# Choosing one estimate for a fluctuating band edge

**Problem.** In a model silicide contact on n-type silicon, independent 20 nm interface patches and randomly placed donors both make the band edge fluctuate. Their variances add to give the total width. If you may keep only one estimate at each depth, which should it be, and how large is the worst error? Use panel (b), for donor density $N=10^{15}\ \mathrm{cm^{-3}}$.

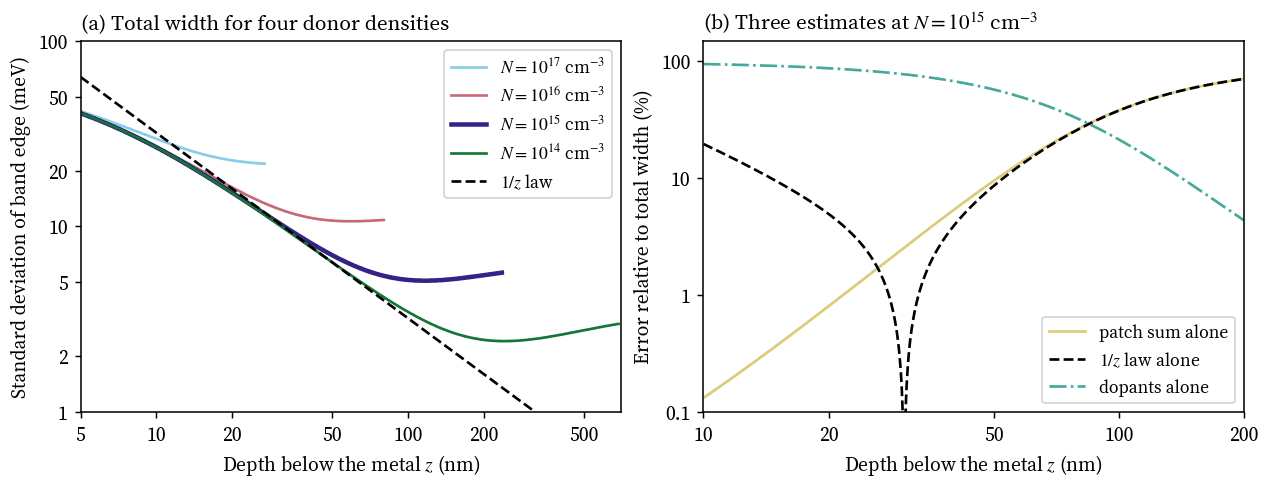

**Solution.** Follow the lowest curve from left to right. The patch sum wins first, up to the yellow–black crossing just left of the notch. The $1/z$ law then wins, narrowly at large depth, until the teal curve cuts below it. From there on, use dopants alone.

The notch is a cancellation: the law overstates the patch width by just enough to replace the missing donors. In panel (a), the thick dark-blue curve crosses the dashed line at the same depth.

The worst error falls at the second handover. There the law and the dopant width are equal, and the law nearly equals the patch sum, so the total is $\sqrt2$ times either part:

$$1-\frac{1}{\sqrt2}\approx 29\,\%.$$

Check this against the height of the black–teal crossing. Around that depth, keep both sources and add their variances.